# How does the number of trapped lateral modes in a ZnO plate resonator respond to width, cutoff step and dispersion?

**Question**

I am modelling a ZnO bulk acoustic resonator with its c axis normal to the plate. The active region is a long strip of width $W=$ 50 µm and thickness $d=$ 1.5 µm. On both sides, the plate extends without limit. Near cutoff, I describe the lateral wave in each region by one branch with positive dispersion,

$$\omega^2=\omega_c^2+a\,b^2,\qquad a>0,$$

where $b$ is the lateral wavenumber across the strip and $a$ is the same everywhere. I use an assumed $a=$ 5 × 10⁷ m²/s². The outer cutoff $\omega_o$ lies 2% above the inner cutoff $\omega_i$.

How does the number of trapped modes respond if I change one thing at a time?

1. Widen the strip to 75 µm.
2. Widen it to just 51 µm.
3. Reduce the cutoff step to 0.5%.
4. Raise the assumed $a$ to 7.5 × 10⁷ m²/s².

**Answer**

More width adds modes or leaves their number unchanged. A smaller cutoff step or a larger $a$ removes modes or leaves their number unchanged. The size of each effect follows from a counting formula.

### The count

Take a lossless scalar field $u(x)$, uniform along the strip, with $u$ and $u'$ continuous at $x=\pm W/2$. It obeys

$$-a\,u''+\omega_c^2(x)\,u=\omega^2u .$$

A trapped mode decays on both sides, which requires $\omega<\omega_o$. Multiplying the equation by $u^*$ and integrating over $x$ also gives $\omega>\omega_i$. Define

$$k^2=\frac{\omega^2-\omega_i^2}{a},\qquad \kappa^2=\frac{\omega_o^2-\omega^2}{a},\qquad K^2=k^2+\kappa^2=\frac{\omega_o^2-\omega_i^2}{a}.$$

Inside, $u$ is $\cos kx$ or $\sin kx$. Outside, it is proportional to $e^{-\kappa|x|}$. Matching $u'/u$ at the edge gives

$$k\tan\frac{kW}{2}=\kappa\ \text{(even)},\qquad -k\cot\frac{kW}{2}=\kappa\ \text{(odd)}.$$

Since $\arctan(\kappa/k)=\arccos(k/K)$, both conditions combine into

$$kW-2\arccos\frac{k}{K}=m\pi,\qquad m=0,1,2,\dots$$

Even $m$ belongs to even modes and odd $m$ to odd modes. As $k$ runs from 0 to $K$, the left side rises strictly from $-\pi$ to $KW$. Each $m$ with $m\pi<KW$ therefore supplies one mode, and the total for both parities is

$$\boxed{N=\lceil s\rceil,\qquad s=\frac{KW}{\pi}=\frac{W}{\pi}\sqrt{\frac{\omega_o^2-\omega_i^2}{a}}}$$

For non-integer $s$, this equals $1+\lfloor s\rfloor$. At integer $s$, the next candidate has $\kappa=0$. It does not decay outside, so it is not counted.

### Reasoning before the numbers

Write $\omega_o=(1+\delta)\omega_i$. Then

$$s=\frac{W\omega_i}{\pi}\sqrt{\frac{\delta(2+\delta)}{a}} .$$

- **Width:** $s$ is proportional to $W$. One more mode enters for each added width $\pi/K$. A widening smaller than $\pi/K$ adds one mode or none.
- **Cutoff step:** dividing $\delta$ by 4 multiplies $s$ by a factor slightly below $1/2$, because $2+\delta$ shrinks as well. The outer region confines fewer lateral half-waves.
- **Dispersion:** multiplying $a$ by $3/2$ divides $s$ by $\sqrt{3/2}$. The same frequency window then covers a smaller range of lateral wavenumbers.

### Calculation

For the inner cutoff, I use a half-wave plate with stress-free faces, leaving out electrode mass and piezoelectric stiffening:

$$\omega_i=\frac{\pi v}{d},\qquad v=\sqrt{\frac{C_{33}}{\rho}},\qquad \rho=\frac{2(m_{\rm Zn}+m_{\rm O})}{(\sqrt3/2)\,a_h^2c_h}.$$

The compiled values are $a_h=$ 3.25 Å and $c_h=$ 5.207 Å (arXiv:1206.3780), and $C_{33}=$ 209.5 GPa (Oses 2018). The atomic masses are 65.38 amu for Zn and 15.999 amu for O. With two formula units per hexagonal cell, these give $\rho=$ 5670 kg/m³ and $v=$ 6080 m/s. The inner cutoff frequency is $\omega_i/2\pi=$ 2.03 GHz.

The added width per mode is $\pi/K=$ 8.68 µm in the starting model. Changing one parameter at a time gives:

| Case | $s$ | $N$ | Change in $N$ |
|---|---:|---:|---:|
| Starting model | 5.76 | 6 | – |
| $W=$ 75 µm | 8.64 | 9 | 3 |
| $W=$ 51 µm | 5.87 | 6 | 0 |
| $\delta=$ 0.5% | 2.87 | 3 | -3 |
| $a=$ 7.5 × 10⁷ m²/s² | 4.70 | 5 | -1 |

The slight widening raises $s$ without carrying it past an integer, so $N$ stays put. The other three changes do carry $s$ past integers, in the predicted directions.

The plot below shows $N$ against $W$ at fixed $d=$ 1.5 µm for the starting model ($\delta=$ 2%, $a=$ 5 × 10⁷ m²/s²), for $a$ raised to 7.5 × 10⁷ m²/s², and for $\delta$ reduced to 0.5%. Each staircase gains one mode per added width $\pi/K$, so its steps are longer for the larger $a$ and longest for the smaller cutoff step. In the starting model, widening from 50 to 51 µm stays on the same step, while widening to 75 µm climbs three.

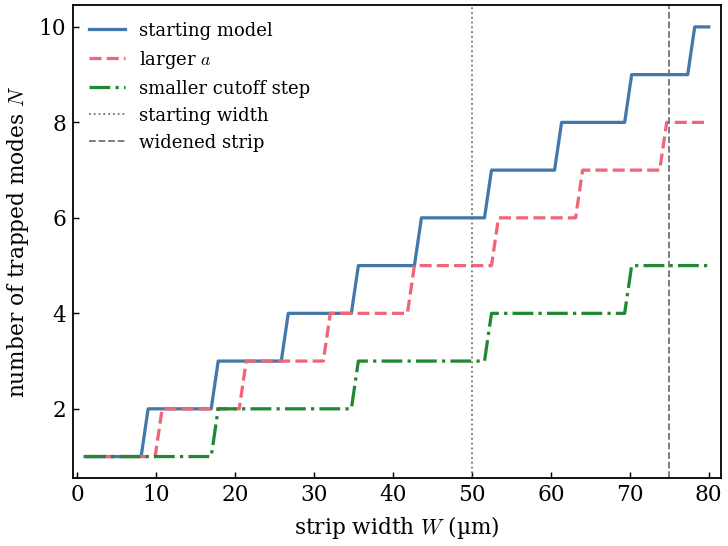

If you want a single trapped lateral mode with the starting cutoffs and $a$, the condition is $0<s\le1$. That means a strip no wider than 8.68 µm. Narrowing it further still leaves one mode, because $s>0$ gives $N\ge1$. These counts belong to the model with the assumed $a$.